Take a band of levels between $-w$ and $w$, with dipole strength spread evenly over it, and add one repulsive coupling $g$ that acts on the dipole state as a whole. A single level leaves the top of the band and takes a share $Z$ of the strength. In this model $Z$ is known exactly, and there is a short formula for each limit of $g/w$. How far can each be trusted?

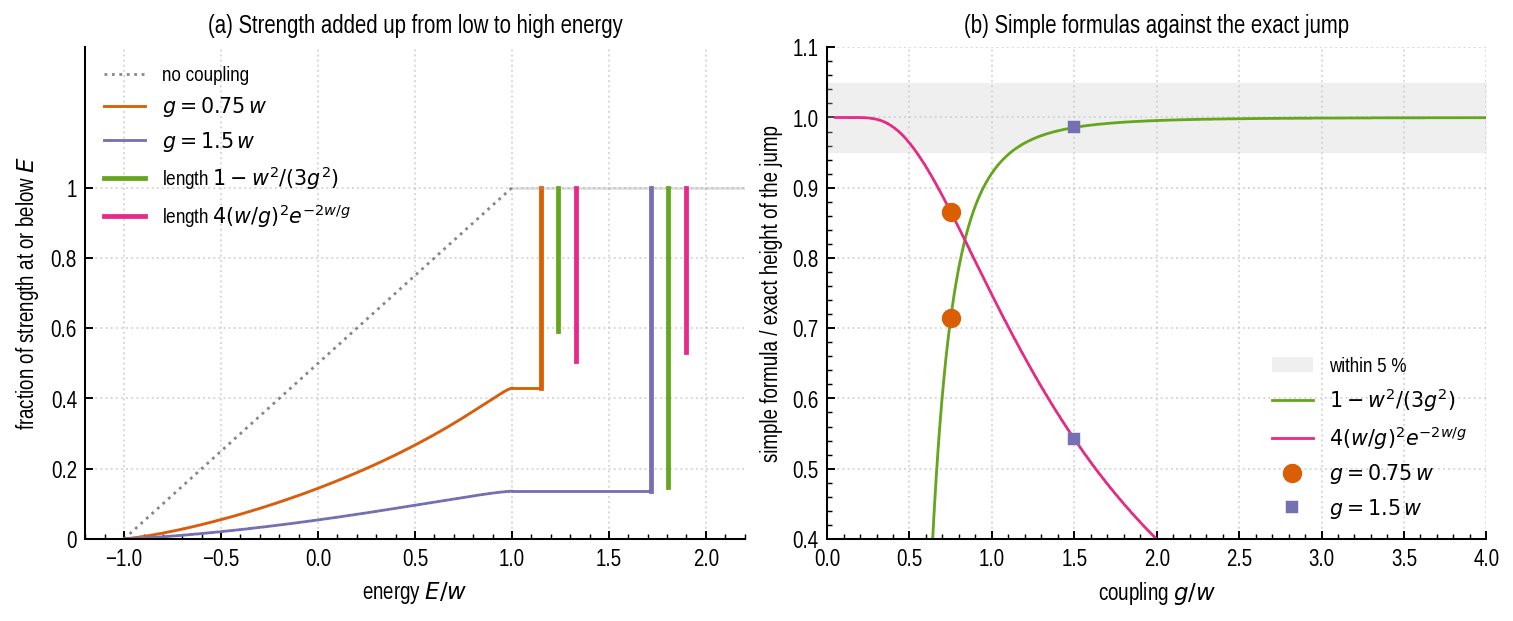

Start on the left. Each tall vertical step, orange or blue, is $Z$ itself. The green and magenta bars beside it are the two formulas, moved sideways only so that we can compare lengths. Beside the blue step, one bar will do. Beside the orange step, neither will.

Now the right panel, where each formula is divided by the exact share. Follow the magenta curve until it drops out of the grey band: about $g=0.54\,w$. The green curve enters at about $1.1\,w$. So, for 5 % accuracy in $Z$:

- $g\lesssim0.54\,w$: use $4(w/g)^2e^{-2w/g}$
- $g\gtrsim1.1\,w$: use $1-w^2/(3g^2)$
- in between: use the exact $Z=\left[\dfrac{w/g}{\sinh(w/g)}\right]^2$

The magenta curve is exactly $(1-e^{-2w/g})^2$, which is why it leaves 1 so flatly. It also carries the "weak-coupling" formula further than its name suggests: at the edge of its range, the top level already holds more than a third of the strength.

If you insist on simple formulas throughout, change from one to the other where the curves cross. Read the height there. Its distance from 1 is your worst error, and you know its sign: both curves lie below 1, so you always underestimate the share.

One warning for those who care about what stays behind in the band. Go back to the left panel and compare the foot of the green bar at far right with the flat blue line. The gap is small against the whole step, but not against the height of that line. The strength left behind is 0.136; the formula gives $1/(3\times1.5^2)=0.148$, which is 9 % too much, while the step itself is only 1.4 % too short. To get the remainder within 5 %, you need $g$ above about $2\,w$. The same formula therefore has two ranges: from $1.1\,w$ for the peak, and from $2\,w$ for the tail.